\section*{Noise-event rate of a two-pole temporal-contrast pixel}

\subsection*{Statement}

A temporal-contrast pixel compares the logarithm of the light intensity with a stored reference and signals an event when the difference reaches a threshold. Let $x(t)$ be the deviation of the filtered signal from its mean, in units of the natural logarithm of intensity, so that a threshold $h>0$ corresponds to an intensity ratio $e^{h}$. Angle brackets denote ensemble averages. There are three premises.

\begin{enumerate}
\item The illumination is constant and $x$ is stationary. Its fluctuations come from one Gaussian white noise $\xi(t)$ with zero mean and $\langle\xi(t)\xi(t')\rangle=S_0\,\delta(t-t')$. The two-sided spectral density $S_0$ has the dimension of time.
\item The noise passes through two linear first-order low-pass stages in cascade, each with unit gain at zero frequency. The poles $\omega_1,\omega_2>0$ are angular frequencies, $\omega_i=2\pi f_i$.
\item The reference is held at the mean, $x=0$. Each upward crossing of $x=h$ counts as an ON event and each downward crossing of $x=-h$ as an OFF event. The comparators have no delay, hysteresis or dead time, and an event changes neither the signal nor the reference.
\end{enumerate}

Under these premises the mean rate of ON events is
\begin{equation}\label{eq:rate}
\nu_+=\frac{\sqrt{\omega_1\omega_2}}{2\pi}\exp\left(-\frac{h^2}{2s^2}\right)
=\sqrt{f_1f_2}\,\exp\left(-\frac{h^2}{2s^2}\right),
\end{equation}
where $s$ is the rms noise after both stages,
\begin{equation}\label{eq:var}
s^2=\langle x^2\rangle=\frac{S_0\,\omega_1\omega_2}{2(\omega_1+\omega_2)} .
\end{equation}
OFF events occur at the same rate, so the total noise-event rate is $2\nu_+$.

The general statement is Rice's formula. Let a stationary Gaussian process have zero mean, continuous paths and the two-sided spectral density $S(\omega)$, with moments
\begin{equation}\label{eq:moments}
\lambda_n=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\omega^n S(\omega).
\end{equation}
If $\lambda_0$ and $\lambda_2$ are finite and positive, the process crosses the level $h$ upward at the mean rate
\begin{equation}\label{eq:rice}
\nu_+=\frac{1}{2\pi}\sqrt{\frac{\lambda_2}{\lambda_0}}\,
\exp\left(-\frac{h^2}{2\lambda_0}\right).
\end{equation}
Equation~\eqref{eq:rate} is the case $\lambda_0=s^2$, $\lambda_2=\omega_1\omega_2s^2$. A chain of two nodes is the smallest chain of low-pass stages, driven by white noise, that has a finite crossing rate.

\subsection*{The two-node model}

Let $u$ be the output of the first stage and $x$ that of the second. The second premise reads
\begin{equation}\label{eq:model}
\dot u=-\omega_1(u-\xi),\qquad \dot x=-\omega_2(x-u).
\end{equation}
The drift matrix of this pair is triangular, with eigenvalues $-\omega_1$ and $-\omega_2$. Both are negative, so the initial condition decays and a unique stationary state is reached. In that state $u$ and $x$ are linear functionals of the Gaussian noise. They are therefore jointly Gaussian with zero mean, and three second moments fix their distribution.

In a time $dt$ the noise gives $u$ an independent increment of variance $\omega_1^2S_0\,dt$, and it gives no direct increment to $x$. The moments thus obey
\begin{equation}\label{eq:lyap}
\begin{aligned}
\frac{d}{dt}\langle u^2\rangle&=-2\omega_1\langle u^2\rangle+\omega_1^2S_0,\\
\frac{d}{dt}\langle ux\rangle&=-(\omega_1+\omega_2)\langle ux\rangle+\omega_2\langle u^2\rangle,\\
\frac{d}{dt}\langle x^2\rangle&=2\omega_2\left(\langle ux\rangle-\langle x^2\rangle\right).
\end{aligned}
\end{equation}
Setting the derivatives to zero and solving from the top down gives
\begin{equation}\label{eq:cov}
\langle u^2\rangle=\frac{\omega_1S_0}{2},\qquad
\langle ux\rangle=\langle x^2\rangle=\frac{\omega_2}{\omega_1+\omega_2}\,\langle u^2\rangle .
\end{equation}
This proves Eq.~\eqref{eq:var} and shows that $\langle u^2\rangle=(1+\omega_1/\omega_2)\,s^2$.

The slope of the signal is proportional to the difference between the two nodes, $v=\dot x=\omega_2(u-x)$. From Eq.~\eqref{eq:cov},
\begin{equation}\label{eq:slope}
\begin{aligned}
\langle xv\rangle&=\omega_2\left(\langle ux\rangle-\langle x^2\rangle\right)=0,\\
\langle v^2\rangle&=\omega_2^2\left(\langle u^2\rangle-2\langle ux\rangle+\langle x^2\rangle\right)=\omega_1\omega_2\,s^2 .
\end{aligned}
\end{equation}
Jointly Gaussian variables that are uncorrelated are independent. With the abbreviations
\begin{equation}\label{eq:abbr}
\Omega=\sqrt{\omega_1\omega_2},\qquad \Gamma=\omega_1+\omega_2,\qquad k=\frac{h}{s},
\end{equation}
the stationary density of signal and slope is therefore
\begin{equation}\label{eq:density}
P(x,v)=\frac{1}{2\pi\Omega s^2}\exp\left(-\frac{x^2}{2s^2}-\frac{v^2}{2\Omega^2s^2}\right).
\end{equation}

Eliminating $u$ from Eq.~\eqref{eq:model} gives $\ddot x+\Gamma\dot x+\Omega^2x=\Omega^2\xi$, whose Fokker--Planck equation is
\begin{equation}\label{eq:fp}
\frac{\partial P}{\partial t}=-v\frac{\partial P}{\partial x}
+\frac{\partial}{\partial v}\left[(\Gamma v+\Omega^2x)P\right]
+\frac{\Omega^4S_0}{2}\frac{\partial^2P}{\partial v^2}.
\end{equation}
For the density~\eqref{eq:density} the terms $-v\,\partial_xP$ and $\Omega^2x\,\partial_vP$ cancel each other. The remaining two terms cancel when $s^2=\Omega^2S_0/(2\Gamma)$, which is Eq.~\eqref{eq:var} again.

\subsection*{The rate as a probability flux}

The paths of $u$ are continuous, so $x$ has a continuous slope. A path with slope $v>0$ crosses $h$ during the next interval $dt$ if it now lies between $h-v\,dt$ and $h$. The probability of this, for slopes in a range $dv$, is $P(h,v)\,v\,dt\,dv$. Summing over positive slopes gives
\begin{equation}\label{eq:flux}
\nu_+=\int_0^\infty v\,P(h,v)\,dv
=\frac{e^{-k^2/2}}{2\pi\Omega s^2}\int_0^\infty v\,e^{-v^2/(2\Omega^2s^2)}\,dv
=\frac{\Omega}{2\pi}\,e^{-k^2/2},
\end{equation}
since the last integral equals $\Omega^2s^2$. This proves Eq.~\eqref{eq:rate}. The density is even in $x$ and in $v$, so the downward flux through $-h$ has the same value.

The prefactor $f_0=\Omega/2\pi=\sqrt{f_1f_2}$ is the rate of upward crossings of the mean. It is independent of the noise strength, because the rms slope and the rms signal both scale as $\sqrt{S_0}$. Both $f_0$ and $s$ are symmetric in the poles, so the order of the stages does not affect the rate.

The signal lies above $h$ for a fraction $\tfrac12\,\mathrm{erfc}(k/\sqrt2)$ of the time. Each stay above $h$ begins with one ON event, so the mean duration of a stay is this fraction divided by $\nu_+$:
\begin{equation}\label{eq:stay}
T_+=\frac{\pi}{\Omega}\,e^{k^2/2}\,\mathrm{erfc}\left(\frac{k}{\sqrt2}\right).
\end{equation}

\subsection*{Comparison with Rice's formula}

The transfer function of Eq.~\eqref{eq:model} is $[(1+i\omega/\omega_1)(1+i\omega/\omega_2)]^{-1}$. For unequal poles the spectral density of $x$ splits into partial fractions,
\begin{equation}\label{eq:spectrum}
\begin{aligned}
S(\omega)&=\frac{S_0}{(1+\omega^2/\omega_1^2)(1+\omega^2/\omega_2^2)}\\
&=\frac{S_0\,\omega_1^2\omega_2^2}{\omega_2^2-\omega_1^2}
\left(\frac{1}{\omega^2+\omega_1^2}-\frac{1}{\omega^2+\omega_2^2}\right).
\end{aligned}
\end{equation}
It falls as $\omega^{-4}$, so $\lambda_0$ and $\lambda_2$ are finite. By the Wiener--Khinchin theorem the covariance $\langle x(0)x(\tau)\rangle$ is the integral of $S(\omega)e^{i\omega\tau}\,d\omega/2\pi$. Each fraction $1/(\omega^2+\omega_i^2)$ contributes $e^{-\omega_i|\tau|}/(2\omega_i)$. The covariance is then $s^2\rho(\tau)$, with $s^2$ from Eq.~\eqref{eq:var} and
\begin{equation}\label{eq:rho}
\begin{aligned}
\rho(\tau)&=\frac{\omega_2e^{-\omega_1|\tau|}-\omega_1e^{-\omega_2|\tau|}}{\omega_2-\omega_1}\\
&=1-\frac{\Omega^2\tau^2}{2}+\frac{\Omega^2\Gamma|\tau|^3}{6}+O(\tau^4).
\end{aligned}
\end{equation}
For equal poles the limit is $\rho=(1+\omega_1|\tau|)\,e^{-\omega_1|\tau|}$, and the same expansion holds.

The moments~\eqref{eq:moments} follow from the covariance at zero lag: $\lambda_0=s^2\rho(0)=s^2$ and $\lambda_2=-s^2\rho''(0)=\Omega^2s^2$. They equal the variances of signal and slope found from the two nodes. Inserted in Eq.~\eqref{eq:rice}, they reproduce Eq.~\eqref{eq:rate} for every threshold and every pair of poles.

\subsection*{Why one node is not enough}

A count that is defined for one node as well as for two uses samples of the signal at intervals $\Delta$. A sampled crossing is a sample below $h$ followed by a sample above $h$. Let $p$ be its probability for a given pair of successive samples. Divided by $s$, these samples $y_1,y_2$ have the bivariate normal density $g$ with unit variances and correlation $\rho=\rho(\Delta)$.

This density satisfies $\partial g/\partial\rho=\partial^2g/\partial y_1\partial y_2$ (Plackett's identity). Integration over the region $y_1<k$, $y_2>k$ gives
\begin{equation}\label{eq:plackett}
\frac{\partial p}{\partial\rho}=-g(k,k)
=-\frac{1}{2\pi\sqrt{1-\rho^2}}\exp\left(-\frac{k^2}{1+\rho}\right).
\end{equation}
At $\rho=1$ the two samples coincide and $p=0$. Integrating from there, with the correlation written as $\cos\varphi$, gives the sampled rate
\begin{equation}\label{eq:sampled}
\nu_\Delta=\frac{p}{\Delta}
=\frac{1}{2\pi\Delta}\int_0^{\theta}\exp\left(-\frac{k^2}{1+\cos\varphi}\right)d\varphi,
\qquad \theta=\arccos\rho(\Delta).
\end{equation}
For small $\theta$ at fixed $k$ the integral is $\theta\,e^{-k^2/2}\,[1+O(\theta^2)]$.

For two nodes, Eq.~\eqref{eq:rho} gives $\theta=\Omega\Delta\,[1-\Gamma\Delta/6+O(\Delta^2)]$, and hence
\begin{equation}\label{eq:twolimit}
\nu_\Delta=\nu_+\left[1-\frac{\Gamma\Delta}{6}+O(\Delta^2)\right].
\end{equation}
The sampled count thus converges to the flux~\eqref{eq:flux}.

For one node with pole $\omega_1$ and the same rms value $s$, the correlation is $\rho=e^{-\omega_1|\tau|}$. It falls linearly at small lag, so $\theta\sim\sqrt{2\omega_1\Delta}$ and
\begin{equation}\label{eq:onelimit}
\nu_\Delta\sim\frac{1}{2\pi}\sqrt{\frac{2\omega_1}{\Delta}}\;e^{-k^2/2}
\qquad(\Delta\to0).
\end{equation}
Every sampled crossing requires at least one upward crossing of the continuous path, so $\nu_\Delta$ is a lower bound on the continuous rate. Since this bound diverges, a single node has no finite crossing rate. Equation~\eqref{eq:rate} shows the same divergence when the second stage is removed by letting $\omega_2\to\infty$ at fixed $S_0$: the variance tends to $\omega_1S_0/2$, while the prefactor grows as $\sqrt{\omega_2}$.

\subsection*{Numbers for a bright office}

A pixel in a bright office is modelled with the poles $f_1=3$~kHz and $f_2=5$~kHz and the threshold $h=0.15$. The rms noise is an assumed parameter, $s=0.03$, and the results that depend on it are those of this model pixel.

The poles give $\Omega=2.43 \times 10^{4}\ \mathrm{s^{-1}}$, $\Gamma=5.03 \times 10^{4}\ \mathrm{s^{-1}}$ and $f_0=3.87$~kHz. By Eq.~\eqref{eq:var} the assumed noise corresponds to $S_0=1.53 \times 10^{-7}$~s. The first node has the rms value $0.0379$, and the rms slope of the signal is $\Omega s=730\ \mathrm{s^{-1}}$. With $k=5.0$, Eq.~\eqref{eq:rate} gives
\begin{equation}\label{eq:number}
\nu_+=0.0144\ \mathrm{s^{-1}},
\end{equation}
or one ON event per $69.3$~s on average. ON and OFF events together occur at $0.0289\ \mathrm{s^{-1}}$.

Numerical integration of the spectrum~\eqref{eq:spectrum} gives $\lambda_0=9.00 \times 10^{-4}$ and $\lambda_2=5.33 \times 10^{5}\ \mathrm{s^{-2}}$. Rice's formula then yields $0.0144\ \mathrm{s^{-1}}$, in agreement with Eq.~\eqref{eq:number}.

For four thresholds at the same noise, Eqs.~\eqref{eq:rate} and~\eqref{eq:stay} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $h$ & $e^h-1$ (\%) & $\nu_+$ ($\mathrm{s^{-1}}$) & $T_+$ ($\mu$s)\\
\hline
3 & $0.09$ & $9.4$ & $43.0$ & $31.4$\\
4 & $0.12$ & $12.7$ & $1.30$ & $24.4$\\
5 & $0.15$ & $16.2$ & $0.0144$ & $19.9$\\
6 & $0.18$ & $19.7$ & $5.90 \times 10^{-5}$ & $16.7$\\
\hline
\end{tabular}
\end{center}

At $h=0.15$ the sampled rate~\eqref{eq:sampled}, divided by the value~\eqref{eq:number}, is as follows for the two-node model and for a single node with the pole $f_1$ and the same $s$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\Delta$ ($\mu$s) & $\nu_\Delta/\nu_+$, two nodes & $\nu_\Delta/\nu_+$, one node\\
\hline
$100$ & $0.1986$ & $0.199$\\
$10$ & $0.8761$ & $1.76$\\
$1$ & $0.9911$ & $7.65$\\
$0.1$ & $0.9992$ & $25.1$\\
\hline
\end{tabular}
\end{center}

The two-node ratio approaches 1, and at the shortest interval Eq.~\eqref{eq:twolimit} gives $0.9992$. The one-node ratio keeps growing, and at the same interval Eq.~\eqref{eq:onelimit} gives $25.2$.

The plot below shows both ratios against the sampling interval, together with the small-$\Delta$ forms~\eqref{eq:twolimit} and~\eqref{eq:onelimit}, for $k=5.0$, $f_1=3$~kHz and, in the two-node model, $f_2=5$~kHz. At $\Delta=100$~$\mu$s the two models give nearly the same count. As the interval shrinks they separate: the two-node count levels off at the continuous rate $\nu_+$, while the one-node count approaches a straight line on the logarithmic axes, growing as $\Delta^{-1/2}$ without bound.

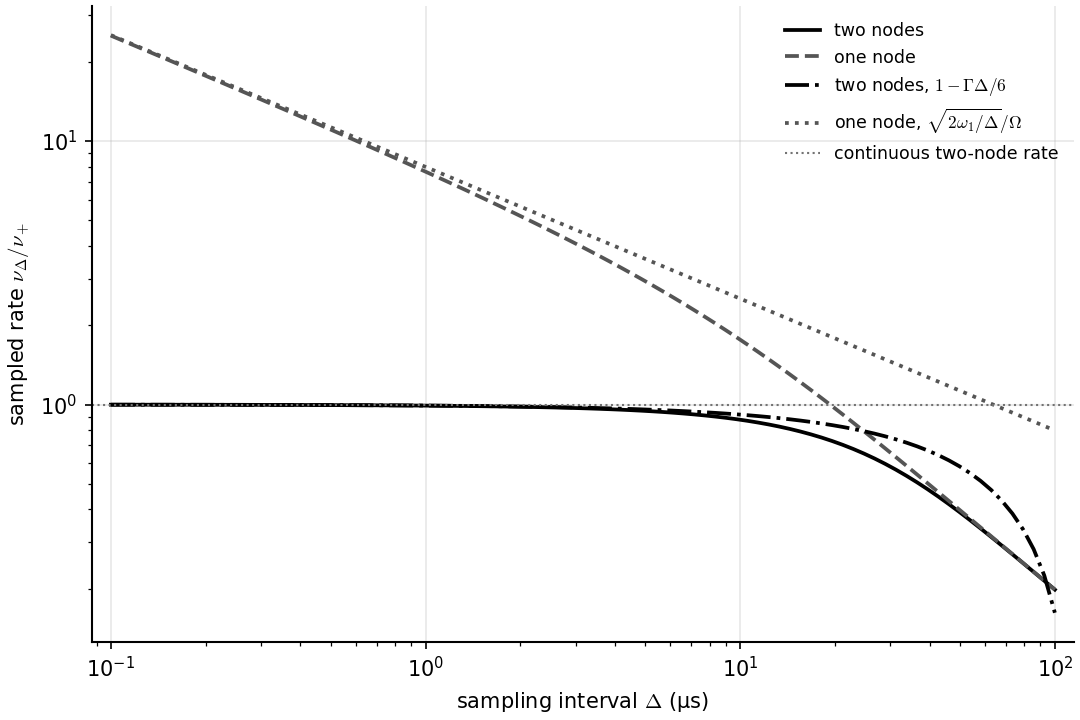

\subsection*{Consequences}

\emph{Threshold for a prescribed rate.} For a target rate $\nu_*<f_0$, inversion of Eq.~\eqref{eq:rate} gives
\begin{equation}\label{eq:target}
h_*=s\sqrt{2\ln(f_0/\nu_*)} .
\end{equation}
In the model pixel a target of $\nu_*=0.001\ \mathrm{s^{-1}}$ requires $h_*=0.165$, which is $5.51$ times the rms noise.

\emph{Bandwidth.} Doubling both poles at fixed $s$ doubles the rate. Doubling them at fixed $S_0$ also doubles $s^2$, by Eq.~\eqref{eq:var}, so the rate is multiplied by $2e^{k^2/4}$. At $h=0.15$ this factor is $1040$, and the ON rate becomes $15.0\ \mathrm{s^{-1}}$.

\emph{Reference away from the mean.} If the reference is held at $x=r$, the ON level is $r+h$ and the OFF level is $r-h$. The flux~\eqref{eq:flux} applies to each level, and the two rates add to
\begin{equation}\label{eq:offset}
\nu_{\mathrm{tot}}(r)=f_0\left[e^{-(h+r)^2/(2s^2)}+e^{-(h-r)^2/(2s^2)}\right]
=2\nu_+\,e^{-r^2/(2s^2)}\cosh\frac{hr}{s^2},
\end{equation}
where $\nu_+$ is the rate~\eqref{eq:rate} for a centred reference. In the model pixel an offset $r=s$ multiplies the total rate by $45.0$, from $0.0289\ \mathrm{s^{-1}}$ to $1.30\ \mathrm{s^{-1}}$.